## Conventions

- SI units. Fields and dipoles vary as $e^{-i\omega t}$, so an absorbing medium has $\mathrm{Im}\,\varepsilon>0$. All permittivities are relative.
- Medium 1 is lossless and non-magnetic, with $\varepsilon_1=n_1^2>0$, and fills $z>0$. The absorber begins at $z=0$. A point dipole of amplitude $p$ (real) sits at height $d$.
- $k_1=n_1\omega/c=2\pi n_1/\lambda$ is the wave number in medium 1, and $\lambda$ is the vacuum wavelength. The in-plane wave number is $q$.
- $k_\mathrm{rad}$ is the photon emission rate of the same dipole in unbounded medium 1, and $k_\mathrm{tr}$ is the rate of energy transfer to the absorber. Coupling is weak and the transition is electric-dipole, so the ratio of rates is the ratio of classical powers, $R=k_\mathrm{tr}/k_\mathrm{rad}=P_\mathrm{tr}/P_\mathrm{rad}$.
- Near field means $k_1d\ll1$: problems 1 to 6 use the electrostatic field at frequency $\omega$. Problem 7 restores retardation.
- The absorber responds locally: its permittivity or sheet conductivity does not depend on $q$.

## Problem 1. From reflected field to rate ratio

Express $R$ through the field $\mathbf E_r$ that the absorber sends back to the dipole.

**Solution.** The dipole current amplitude is $-i\omega\mathbf p$. The mean work it does against $\mathbf E_r$ is

$$P_\mathrm{tr}=-\tfrac12\mathrm{Re}\left[(-i\omega\mathbf p)^*\cdot\mathbf E_r\right]=\frac{\omega}{2}\,\mathrm{Im}(\mathbf p\cdot\mathbf E_r).$$

A static field carries no energy to infinity and medium 1 is lossless, so this work ends as heat in the absorber.

For the reference power, the far field in unbounded medium 1 has amplitude $k_1^2p\sin\theta/(4\pi\varepsilon_0\varepsilon_1r)$ and intensity $\frac12n_1\varepsilon_0c|E|^2$. With $\int\sin^2\theta\,d\Omega=8\pi/3$ and $ck_1=n_1\omega$,

$$P_\mathrm{rad}=\frac{\omega k_1^3p^2}{12\pi\varepsilon_0\varepsilon_1}.$$

The ratio is

$$R=\frac{6\pi\varepsilon_0\varepsilon_1}{k_1^3p^2}\,\mathrm{Im}(\mathbf p\cdot\mathbf E_r).$$

## Problem 2. One integral for every flat absorber

Let the surface turn an incoming static potential $e^{qz}$ into $e^{qz}-r(q)e^{-qz}$ for $z>0$. Find $R$ for both orientations of the dipole.

**Solution.** Start with a point charge $Q$ at height $z'$. The identity

$$\frac1{\sqrt{\rho^2+h^2}}=\int_0^\infty J_0(q\rho)\,e^{-qh}\,dq\qquad(h>0)$$

splits its potential into waves $e^{qz}$ below the charge. Each is reflected with the factor $-r(q)$:

$$\phi_r=-\frac{Q}{4\pi\varepsilon_0\varepsilon_1}\int_0^\infty r(q)\,J_0(q\rho)\,e^{-q(z+z')}\,dq.$$

*Perpendicular dipole.* Replace $Q$ by $p\,\partial/\partial z'$, then take $E_z=-\partial\phi_r/\partial z$ at $\rho=0$, $z=z'=d$:

$$E_z=\frac{p}{4\pi\varepsilon_0\varepsilon_1}\int_0^\infty q^2r(q)\,e^{-2qd}\,dq.$$

*Parallel dipole.* Replace $Q$ by $p\,\partial/\partial x'$. The potential depends on $x-x'$, so $E_x$ contains $-\partial_x^2J_0(q\rho)$, which is $q^2/2$ at $\rho=0$. Every wave therefore contributes half of its perpendicular value.

With problem 1,

$$R_\perp=\frac{3}{2k_1^3}\int_0^\infty q^2\,\mathrm{Im}\,r(q)\,e^{-2qd}\,dq,\qquad R_\parallel=\tfrac12R_\perp.$$

For random orientations, $\langle\cos^2\theta\rangle=1/3$ and $\langle\sin^2\theta\rangle=2/3$, so

$$R_\mathrm{iso}=\tfrac13R_\perp+\tfrac23R_\parallel=\tfrac23R_\perp.$$

The factor $e^{-2qd}$ is one decay on the way down and one on the way back. The distance law now follows from how $\mathrm{Im}\,r$ depends on $q$.

## Problem 3. Metal half-space

The region $z<0$ is a metal of permittivity $\varepsilon_2=\varepsilon_2'+i\varepsilon_2''$ with $\varepsilon_2''>0$. Find $r$ and the distance law.

**Solution.** Below the surface the potential is $te^{qz}$. Continuity of the potential and of the normal displacement gives

$$1-r=t,\qquad\varepsilon_1(1+r)=\varepsilon_2t.$$

Hence

$$r=\frac{\varepsilon_2-\varepsilon_1}{\varepsilon_2+\varepsilon_1},\qquad t=\frac{2\varepsilon_1}{\varepsilon_2+\varepsilon_1},\qquad\mathrm{Im}\,r=\frac{2\varepsilon_1\varepsilon_2''}{(\varepsilon_2'+\varepsilon_1)^2+\varepsilon_2''^2}.$$

No length enters $r$. With $\int_0^\infty q^2e^{-2qd}dq=1/(4d^3)$,

$$\boxed{R_\perp=\frac{3}{8(k_1d)^3}\,\mathrm{Im}\,\frac{\varepsilon_2-\varepsilon_1}{\varepsilon_2+\varepsilon_1}}\qquad R_\parallel=\tfrac12R_\perp.$$

## Problem 4. The same law from the heat in the metal

Integrate the heat density over the metal for a perpendicular dipole and compare.

**Solution.** Since $t$ does not depend on $q$, the field in the metal is $t$ times the field of the dipole in unbounded medium 1. At distance $\ell$ from the dipole and angle $\theta$ from the downward normal,

$$|E|^2=|t|^2\left(\frac{p}{4\pi\varepsilon_0\varepsilon_1}\right)^2\frac{1+3\cos^2\theta}{\ell^6}.$$

The metal begins at $\ell=d/\cos\theta$. With $\mu=\cos\theta$,

$$\int\frac{1+3\cos^2\theta}{\ell^6}\,dV=2\pi\int_0^1(1+3\mu^2)\,\frac{\mu^3}{3d^3}\,d\mu=\frac{\pi}{2d^3}.$$

The heat density is $\frac12\omega\varepsilon_0\varepsilon_2''|E|^2$, so with $|t|^2=4\varepsilon_1^2/|\varepsilon_2+\varepsilon_1|^2$ the total is

$$P=\frac{\omega p^2}{16\pi\varepsilon_0d^3}\,\frac{\varepsilon_2''}{|\varepsilon_2+\varepsilon_1|^2}.$$

This equals $R_\perp P_\mathrm{rad}$ from problem 3. The exponent is a count: the squared dipole field falls as the sixth power of distance, and the volume integral returns three powers.

## Problem 5. Conducting sheet

Replace the metal by a thin sheet at $z=0$ with real sheet conductivity $\sigma$, and let medium 1 fill both sides. Find $r(q)$ and the distance law.

**Solution.** The potential below is $te^{qz}$ with $t=1-r$, so the potential in the sheet is $t$. The in-plane field drives a current whose divergence is $q^2\sigma t$. Charge conservation, $-i\omega\rho_s+q^2\sigma t=0$, gives the sheet charge

$$\rho_s=-\frac{iq^2\sigma t}{\omega}.$$

The jump of the normal displacement equals $\rho_s$:

$$-\varepsilon_0\varepsilon_1q\left[(1+r)-(1-r)\right]=\rho_s.$$

Define the length $s=\sigma/(2\varepsilon_0\varepsilon_1\omega)$. Then $r=iqs(1-r)$, so

$$r(q)=\frac{iqs}{1+iqs},\qquad\mathrm{Im}\,r=\frac{qs}{1+q^2s^2}.$$

For $s\ll d$ keep $\mathrm{Im}\,r=qs$. With $\int_0^\infty q^3e^{-2qd}dq=3/(8d^4)$,

$$\boxed{R_\perp=\frac{9s}{16\,k_1^3d^4}}\qquad R_\parallel=\tfrac12R_\perp.$$

*Bounds.* Because $qs-q^3s^3\le\mathrm{Im}\,r\le qs$, the static integral lies below this law, by a fraction of at most $5s^2/d^2$.

*Heat check.* For $s\ll d$ the sheet sees the bare dipole field. Its in-plane part at lateral distance $\rho$ has the magnitude

$$E_\rho=\frac{3p\,\rho d}{4\pi\varepsilon_0\varepsilon_1(\rho^2+d^2)^{5/2}}.$$

Joule heat gives

$$P=\frac{\sigma}{2}\left(\frac{p}{4\pi\varepsilon_0\varepsilon_1}\right)^2\int_0^\infty\frac{9\rho^2d^2}{(\rho^2+d^2)^5}\,2\pi\rho\,d\rho=\frac{\sigma}{2}\left(\frac{p}{4\pi\varepsilon_0\varepsilon_1}\right)^2\frac{3\pi}{4d^4},$$

which equals $R_\perp P_\mathrm{rad}$. An area integral returns two powers of distance where the volume integral returned three, hence $d^{-4}$.

## Problem 6. Graphene as a two-band cone

Model graphene by $H=\hbar v\,\boldsymbol\sigma\cdot\mathbf k$ with two valleys and two spins, undoped and at zero temperature. Take the field as uniform in the plane on the scale $v/\omega$, which requires $d\gg v/\omega$. Find the sheet conductivity and the transfer ratio.

**Solution.** A field of amplitude $E_0$ along $x$ has a vector potential of amplitude $E_0/\omega$. It couples through $ev\sigma_xA_x$. The part that absorbs a photon has the matrix element

$$|V|=\frac{evE_0}{2\omega}\,|\sin\theta|$$

between the lower and upper state at the same $\mathbf k$, where $\theta$ is the angle of $\mathbf k$ from $x$. Fermi's golden rule gives the absorption rate per area:

$$W=\frac{2\pi}{\hbar}\left(\frac{evE_0}{2\omega}\right)^2\frac{4}{(2\pi)^2}\int_0^{2\pi}\sin^2\theta\,d\theta\int_0^\infty k\,\delta(2\hbar vk-\hbar\omega)\,dk.$$

The angular integral is $\pi$ and the radial one is $\omega/(4\hbar v^2)$, so $v$ cancels. The absorbed power $\hbar\omega W=e^2E_0^2/(8\hbar)$ must equal $\frac12\sigma E_0^2$:

$$\sigma=\frac{e^2}{4\hbar}=\pi\alpha\varepsilon_0c.$$

Here $\alpha$ is the fine-structure constant. Absorption fixes the real part of the conductivity; the imaginary part is set to zero as a premise of the model. Then $s=\pi\alpha/(2n_1k_1)$ and

$$R_\perp=\frac{9\pi\alpha}{32\,n_1(k_1d)^4}.$$

For a free-standing sheet $n_1=1$ and $k_1=2\pi/\lambda$:

$$\boxed{R_\perp=\frac{9\alpha}{2^9\pi^3}\left(\frac{\lambda}{d}\right)^4}$$

The prefactor $9\alpha/(2^9\pi^3)$ is 4.14 × 10⁻⁶. The premises are $s\ll d$ and $k_1d\ll1$.

## Problem 7. Retardation

Find the transfer from a perpendicular dipole through waves with $q>k_1$ without the electrostatic step.

**Solution.** Let $k_z=\sqrt{k_1^2-q^2}$ with $\mathrm{Im}\,k_z\ge0$. Sommerfeld's identity reads

$$\frac{e^{ik_1R_0}}{R_0}=i\int_0^\infty\frac{q}{k_z}\,J_0(q\rho)\,e^{ik_z|z-d|}\,dq,$$

where $R_0$ is the distance from the dipole. Away from the source, $E_z$ is $p/(4\pi\varepsilon_0\varepsilon_1)$ times $(k_1^2+\partial_z^2)$ acting on this function, which multiplies each wave by $q^2$. Reflection multiplies $E_z$ by the p-polarised coefficient $r_p$ of the magnetic field. Back at the dipole,

$$E_z=\frac{ip}{4\pi\varepsilon_0\varepsilon_1}\int_0^\infty\frac{q^3}{k_z}\,r_p\,e^{2ik_zd}\,dq.$$

For $q>k_1$ write $k_z=i\kappa k_1$. Then $q^2=k_1^2(1+\kappa^2)$ and, with $x=k_1d$,

$$R_\perp^{\mathrm{ev}}=\frac32\int_0^\infty(1+\kappa^2)\,\mathrm{Im}\,r_p(\kappa)\,e^{-2\kappa x}\,d\kappa.$$

Waves with $q>k_1$ carry no power to infinity in medium 1, so their power is absorbed. The tangential electric field is continuous; the tangential magnetic field is continuous at the metal and jumps by the current at the sheet. This gives

- metal, with $\kappa_2=\sqrt{1+\kappa^2-\varepsilon_2/\varepsilon_1}$ and $\mathrm{Re}\,\kappa_2>0$: $r_p=(\varepsilon_2\kappa-\varepsilon_1\kappa_2)/(\varepsilon_2\kappa+\varepsilon_1\kappa_2)$,
- sheet: $r_p=i\kappa k_1s/(1+i\kappa k_1s)$.

For large $\kappa$ both approach the static coefficients with $q=\kappa k_1$. For the sheet with $s\ll d$ the integral gives the $d^{-4}$ law times $1+\frac23(k_1d)^2$.

## Problem 8. Emitters in an oxide spacer on a mirror

The setting is Eu³⁺ emitters above a silver mirror with oxide spacer layers. Treat a model of this kind and compare the mirror with a graphene sheet in its place.

*Model.* One electric-dipole line has an assumed vacuum wavelength of 600 nm and an assumed emission rate $k_\mathrm{rad}$ of 500 s⁻¹ in the unbounded oxide. The oxide has an assumed $\varepsilon_1$ of 2.25 and fills the space above the absorber. The mirror is a half-space with an assumed $\varepsilon_2$ of real part −15 and imaginary part 1. The sheet is the cone model of problem 6, taken as local, with the same oxide on both sides. The spacers $d$ are 2, 4 and 8 nm thick. All results below belong to this model.

**Solution.** The three quantities needed are

- $1/k_1$ = 63.7 nm,
- $\mathrm{Im}\,r$ = 0.0275 for the mirror,
- $s$ = 0.486 nm for the sheet.

For perpendicular dipoles the laws of problems 3 and 6, and the integral of problem 7, give these values of $R_\perp$:

| $d$ (nm) | mirror, $d^{-3}$ law | mirror, integral | sheet, $d^{-4}$ law | sheet, integral |
|---|---|---|---|---|
| 2 | 333 | 339 | 4410 | 3550 |
| 4 | 41.6 | 47.0 | 276 | 259 |
| 8 | 5.20 | 9.91 | 17.2 | 17.1 |

*Mirror.* At the thinnest spacer the integral exceeds the $d^{-3}$ law by 2.0 percent. At the thickest it is more than 3/2 times the law.

*Sheet.* At the thinnest spacer $s/d$ is 0.24, and the $d^{-4}$ law lies above the integral. At the thickest the two differ by 0.73 percent.

*Comparison.* By the integrals, the sheet takes more power than the mirror at each of the three spacers. Equating the two laws gives

$$d_\times=\frac{3s}{2\,\mathrm{Im}\,r},$$

which is 26.5 nm here. Below $d_\times$ the sheet law is the larger one, and a smaller $\mathrm{Im}\,r$ moves $d_\times$ outward.

Mirror and sheet are compared in the plot of $R_\perp$ against $d$, each by its near-field law and by the integral of problem 7, with $\lambda$ = 600 nm, $\varepsilon_1$ = 2.25 and a mirror permittivity of real part −15 and imaginary part 1 held fixed. The two integrals cross at a thinner spacer than $d_\times$, where the laws cross, because the mirror integral falls more slowly than $d^{-3}$.

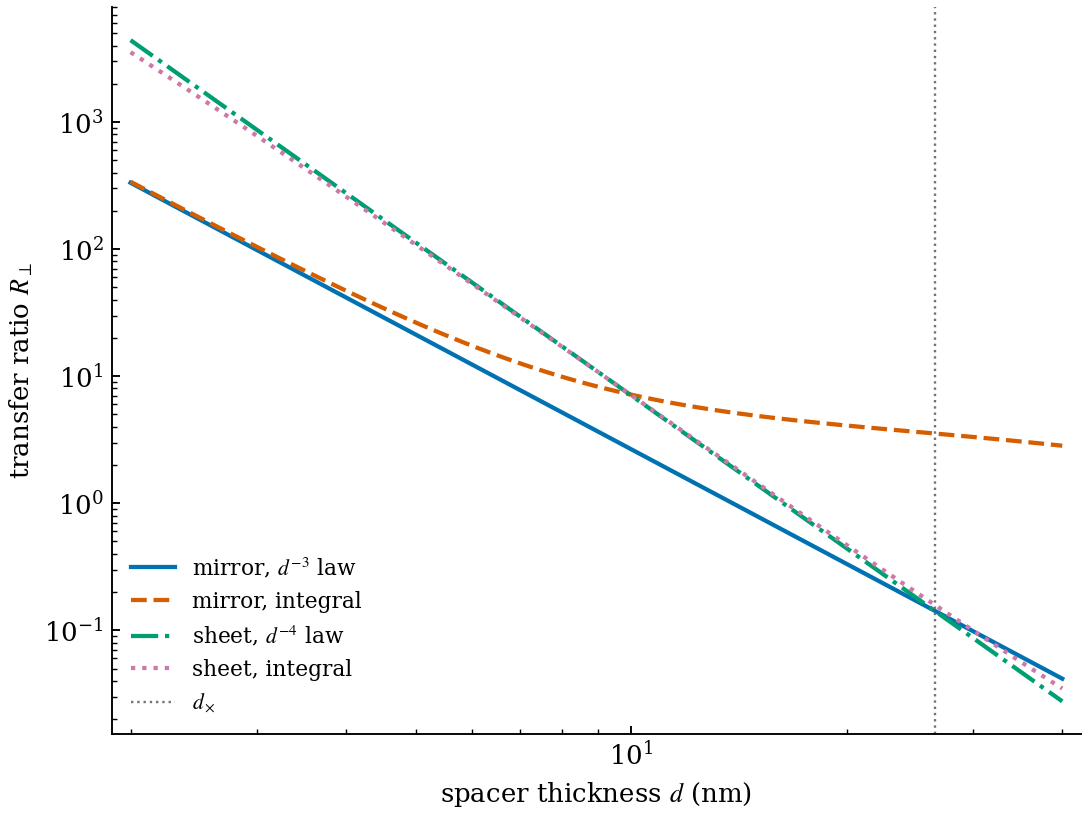

*Rate.* For randomly oriented emitters at the thinnest spacer, the mirror law with the factor 2/3 gives

$$k_\mathrm{tr}=\frac{k_\mathrm{rad}}{4(k_1d)^3}\,\mathrm{Im}\,r,$$

which is 1.11 × 10⁵ s⁻¹. Doubling the spacer divides the near-field rate by 8 above the mirror, and by 16 above the sheet where the $d^{-4}$ law holds.